# Hotelling $T^2$: the limit for a new wafer and the limit for a training wafer

A control limit for $T^2$ depends on whether the tested wafer helped to estimate the mean and covariance. This page derives the limit for each case and shows what happens when the first is used in place of the second.

## Setting and conventions

A model ion implanter reports $p=4$ beam parameters per wafer: beam current, beam energy, tilt angle and beam width. One wafer is taken from each of 25 lots, so $m$ = 25. The premises are:

- The training vectors $x_1,\dots,x_m$ are independent and Gaussian, with common mean $\mu$ and invertible covariance $\Sigma$.
- A new wafer $x$ comes from a further lot, has the same distribution and is independent of the training wafers.
- $m\ge p+2$.

The estimates are

$$\bar x=\frac1m\sum_{j=1}^m x_j,\qquad A=\sum_{j=1}^m (x_j-\bar x)(x_j-\bar x)^{\mathsf T},\qquad S=\frac{A}{m-1}.$$

For a new wafer and for training wafer $i$ we write

$$T^2=(x-\bar x)^{\mathsf T}S^{-1}(x-\bar x),\qquad T_i^2=(x_i-\bar x)^{\mathsf T}S^{-1}(x_i-\bar x).$$

The level $\alpha$ is the false-alarm probability per wafer, and $F_\alpha(a,b)$ is the value that an $F(a,b)$ variable exceeds with probability $\alpha$. The main example uses $\alpha$ = 0.005.

## Wrong attempt

**This attempt is wrong, and so is its answer.** The task is to screen the training wafers themselves for outliers.

1. Each training wafer has the distribution $N_p(\mu,\Sigma)$, as a new wafer does.
2. Therefore $x_i-\bar x\sim N_p\!\left(0,(1+\tfrac1m)\Sigma\right)$, independent of $S$.
3. Therefore
$$T_i^2\sim\frac{p(m+1)(m-1)}{m(m-p)}\,F(p,m-p).$$
4. At $\alpha$ = 0.005 the screening limit is 24.2. On average 0.125 of the 25 training wafers should exceed it by chance.

**Wrong answer:** flag a training wafer if $T_i^2$ exceeds 24.2.

## The symptom

Put the centred vectors $(x_j-\bar x)^{\mathsf T}$ into the rows of an $m\times p$ matrix $C$. Then $A=C^{\mathsf T}C$, and

$$H=CA^{-1}C^{\mathsf T}$$

is symmetric with $H^2=H$, so it is an orthogonal projection. Its diagonal entries give $T_i^2=(m-1)H_{ii}$.

The columns of $C$ sum to zero. Hence $H$ projects onto a space orthogonal to the vector $\mathbf 1$ of ones, and $H+\mathbf 1\mathbf 1^{\mathsf T}/m$ is again an orthogonal projection. No diagonal entry of an orthogonal projection exceeds 1, so $H_{ii}\le 1-1/m$ and

$$T_i^2\le\frac{(m-1)^2}{m}.$$

In this setting the ceiling is 23.04, below the proposed limit of 24.2. **No training wafer can be flagged, however bad it is.** The bound is algebra and needs no Gaussian premise, only an invertible $S$.

A second symptom does not depend on $\alpha$. Since $\operatorname{tr}H=p$,

$$\frac1m\sum_{i=1}^m T_i^2=\frac{p(m-1)}{m}$$

for every data set with invertible $S$. Here this average is 3.84. For $m>p+2$ the law in step 3 has the mean

$$\frac{p(m+1)(m-1)}{m(m-p-2)},$$

which is 5.25. The two disagree.

## The faulty line

The fault is in **step 2**. It treats $x_i$ as independent of $\bar x$ and $S$, although $x_i$ entered both. Two things go wrong.

**The covariance.** Separating $x_i$ from the other wafers gives

$$x_i-\bar x=\left(1-\frac1m\right)x_i-\frac1m\sum_{j\ne i}x_j,$$

$$\operatorname{Cov}(x_i-\bar x)=\left[\left(1-\frac1m\right)^2+\frac{m-1}{m^2}\right]\Sigma=\left(1-\frac1m\right)\Sigma.$$

The sign in front of $1/m$ is minus, not plus.

**The independence.** The vector $x_i-\bar x$ is Gaussian with an invertible covariance. Were it independent of $S$, $T_i^2$ would exceed any bound with positive probability. The ceiling rules this out.

Correcting the covariance alone multiplies the wrong limit by $(m-1)/(m+1)$ and gives 22.3. This is still above the correct limit found below, so the dependence has to be treated as well.

## Mended derivation

### Step A: a new wafer

For a new wafer, independence holds by premise. Thus $x-\bar x\sim N_p(0,(1+\tfrac1m)\Sigma)$. For Gaussian samples $\bar x$ and $S$ are independent, and $A$ has the Wishart distribution $W_p(m-1,\Sigma)$.

Hotelling's theorem states that if $z\sim N_p(0,\Sigma)$ is independent of $W\sim W_p(n,\Sigma)$, with $n\ge p$, then

$$z^{\mathsf T}W^{-1}z\sim\frac{p}{n-p+1}F(p,n-p+1).$$

Take $z=\sqrt{m/(m+1)}\,(x-\bar x)$, $W=A$ and $n=m-1$. The left side becomes $\dfrac{m}{(m+1)(m-1)}T^2$, so

$$\boxed{T^2\sim\frac{p(m+1)(m-1)}{m(m-p)}F(p,m-p)\quad\text{(new wafer)}}$$

The formula in the wrong attempt is therefore correct for a new wafer, which comes from a further lot and is independent of the training wafers.

### Step B: take the training wafer out

Let $\bar x_{(i)}$ and $A_{(i)}$ be the mean and the centred sum of products of the other $m-1$ wafers, and let $d=x_i-\bar x_{(i)}$. Now $x_i$ is independent of both estimates.

From $\bar x=\bar x_{(i)}+d/m$ follow

$$x_i-\bar x=\frac{m-1}{m}d,$$

$$A=A_{(i)}+\left[\frac{m-1}{m^2}+\frac{(m-1)^2}{m^2}\right]dd^{\mathsf T}=A_{(i)}+\frac{m-1}{m}dd^{\mathsf T}.$$

Define $r=\dfrac{m-1}{m}\,d^{\mathsf T}A_{(i)}^{-1}d$. The Sherman–Morrison formula gives

$$d^{\mathsf T}A^{-1}d=\frac{d^{\mathsf T}A_{(i)}^{-1}d}{1+r}=\frac{m}{m-1}\,\frac{r}{1+r}.$$

Multiplication by $(m-1)\left(\frac{m-1}{m}\right)^2$ turns the left side into $T_i^2$:

$$T_i^2=\frac{(m-1)^2}{m}\,\frac{r}{1+r}.$$

The fraction $r/(1+r)$ shows how an outlier hides. A large $d$ also enlarges the covariance against which it is judged.

### Step C: the law of a training wafer

Since $d\sim N_p\!\left(0,\frac{m}{m-1}\Sigma\right)$ is independent of $A_{(i)}\sim W_p(m-2,\Sigma)$, Hotelling's theorem with $n=m-2$ gives

$$r\sim\frac{p}{m-p-1}F(p,m-p-1).$$

If $V=aF(a,b)/b$, then $V/(1+V)$ has the law $\mathrm{Beta}(a/2,b/2)$. With $a=p$ and $b=m-p-1$,

$$\boxed{T_i^2\sim\frac{(m-1)^2}{m}\,\mathrm{Beta}\!\left(\frac p2,\frac{m-p-1}{2}\right)\quad\text{(training wafer)}}$$

The mean of this beta variable is $p/(m-1)$. Hence $T_i^2$ has mean $p(m-1)/m$, in agreement with the trace identity.

### Step D: limits for four parameters

For $p=4$ the first beta index is 2, and the tail integral is elementary:

$$P(B>b)=(1-b)^\beta(1+\beta b),\qquad B\sim\mathrm{Beta}(2,\beta).$$

Let $u_\beta$ be the root between 0 and 1 of

$$u^\beta\left[1+\beta(1-u)\right]=\alpha.$$

The same change of variable converts the $F$ law of Step A into a beta law with $\beta=(m-4)/2$. The two limits are

$$L_{\rm new}=\frac{m^2-1}{m}\left(\frac1{u_\beta}-1\right),\quad \beta=\frac{m-4}{2},$$

$$L_{\rm train}=\frac{(m-1)^2}{m}\left(1-u_\beta\right),\quad \beta=\frac{m-5}{2}.$$

For $m$ = 25 and $\alpha$ = 0.005 they are

- $L_{\rm new}$ = 24.2, for a wafer from a further lot;
- $L_{\rm train}$ = 11.7, for a wafer in the training set.

**Correct answer:** flag a training wafer if $T_i^2$ exceeds 11.7.

### Step E: many training wafers

As $m\to\infty$ at fixed $p$, $pF(p,m-p)$ tends in distribution to $\chi^2_p$, and the prefactor of $F$ in Step A tends to $p$. So $T^2$ tends to $\chi^2_p$.

In Step C, $(m-p-1)r$ tends to $\chi^2_p$ while $r$ tends to zero. So $T_i^2$ has the same limiting law. The chi-square limit at $\alpha$ = 0.005 is 14.9, which lies between the two limits for 25 lots.

The limit for a new wafer is compared with the limit for a training wafer as $m$ varies, at fixed $p=4$ and $\alpha$ = 0.005, together with the chi-square limit and the ceiling on $T_i^2$. The two limits approach the chi-square value from opposite sides. Where the ceiling lies below the new-wafer limit, as it still does at $m$ = 25, using that limit for screening can flag no training wafer.

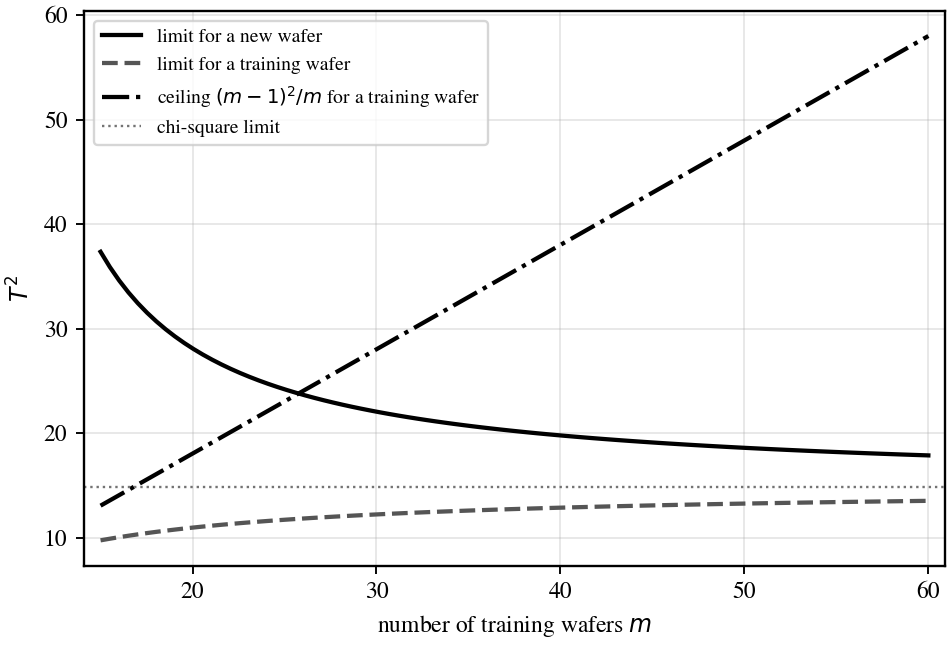

## Size of the error

The wrong screening limit is 2.07 times the correct one. The table repeats the comparison at three levels. Its last column is the true probability that an in-control training wafer exceeds the wrong limit.

| Intended $\alpha$ | Wrong limit | Correct limit | True false-alarm probability with wrong limit |
|---|---|---|---|
| 0.05 | 13.5 | 8.39 | 0.00101 |
| 0.01 | 20.8 | 10.8 | 8.61 × 10⁻¹⁰ |
| 0.005 | 24.2 | 11.7 | 0 |

The low false-alarm probability is no gain, because the raised limit also lets outliers through.

Take an illustrative training wafer with $T_i^2$ = 15. The wrong limit keeps it and the correct limit flags it. The tail probabilities at this reading are

- 0.0353 under the new-wafer law, which does not apply;
- 2.01 × 10⁻⁴ under the training-wafer law.

By the union bound, the probability that any of the 25 in-control training wafers reaches this reading is at most 0.00503.

The wafer can also be judged against the other 24. With $S_{(i)}=A_{(i)}/(m-2)$,

$$D_i^2=d^{\mathsf T}S_{(i)}^{-1}d=\frac{m(m-2)}{m-1}\,r.$$

Solving Step B for $r$ gives $D_i^2$ = 44.7. The new-wafer limit based on $m-1$ training wafers is 24.8, so the wafer is flagged again. The two tests agree for every reading, since $T_i^2$ increases with $r$ and both limits correspond to the same value of $r$.

## Which limit to use

| Wafer under test | Estimates from | Reference law |
|---|---|---|
| New wafer | all $m$ training wafers | $\frac{p(m+1)(m-1)}{m(m-p)}F(p,m-p)$ |
| Training wafer $i$ | all $m$, including $i$ | $\frac{(m-1)^2}{m}\mathrm{Beta}\left(\frac p2,\frac{m-p-1}{2}\right)$ |
| Training wafer $i$ | the other $m-1$ | $\frac{pm(m-2)}{(m-1)(m-p-1)}F(p,m-p-1)$ |